# A correction that must turn with its atom

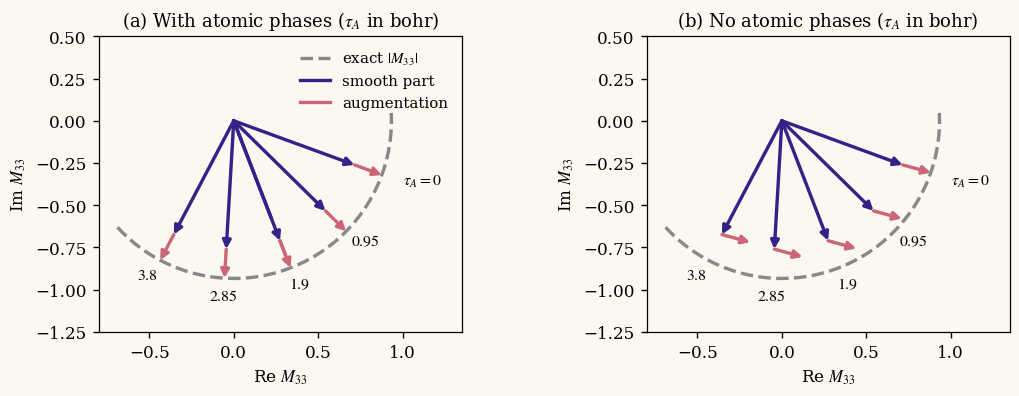

Electrons in a crystal are described by waves, and many properties follow from how strongly two such waves overlap. The overlap $M_{33}$ drawn here compares two waves of the third energy band in a one-dimensional model crystal, with two atoms, A and B, in each 7-bohr cell. It is a complex number, so it can be drawn as an arrow.

The "ultrasoft" method saves work by storing smoothed waves, which lack some of the detail near the nuclei. Their overlap is the blue arrow. A correction from the atoms, the augmentation, is the pink arrow added at its tip.

## Moving the crystal

Now slide the whole crystal along, so that atom A sits at position $\tau_A$ and B keeps its distance from A. The two waves differ in wave number by $b$, and their overlap contains the factor $e^{-ibx}$, where $x$ is position. A slide by $t$ therefore multiplies the overlap by $e^{-ibt}$: the arrow turns clockwise and its length stays the same.

The figure tells you $b$. In panel (a), the blue arrow turns through about 98° between the first position and the last, 3.8 bohr further on. That is about 26° per bohr, so a full turn takes about 14 bohr, or two cells. Hence $b = 2\pi/14 = \pi/7$ per bohr.

The pink arrows in (a) turn at the same rate, because each atom's correction is multiplied by its own atomic phase, $e^{-ib\tau}$, with $\tau$ the position of that atom. Blue and pink turn as one rigid piece, and every tip lands on the dashed arc of exact length.

## Switching the phase off

In panel (b) the atomic phases are left out. The blue arrows turn as before, but the pink ones all point the same way. Follow the tips from right to left and watch them leave the arc.

At $\tau_A = 3.8$ bohr, the blue arrow ends near $(-0.35, -0.67)$, which gives a length of

$$\sqrt{0.35^2+0.67^2}\approx 0.76.$$

After the correction, the tip is near $(-0.19, -0.72)$, at a distance of only about 0.74 from the origin. The correction has made the length worse than no correction at all: the angle between the two arrows has grown past 90°, so pink now pulls slightly backwards.

One position in (b) still gives almost the right length. Find it, and put its $\tau_A$ into $e^{-ib\tau_A}$: the factor is 1, so leaving it out costs nothing for atom A. Atom B's phase is still missing, but its correction to this overlap is small.

This gives a useful test for a program. One crystal position may hide a missing phase; a second can expose it. Slide all the atoms together, calculate again, and check that the length of $M_{33}$ has not changed.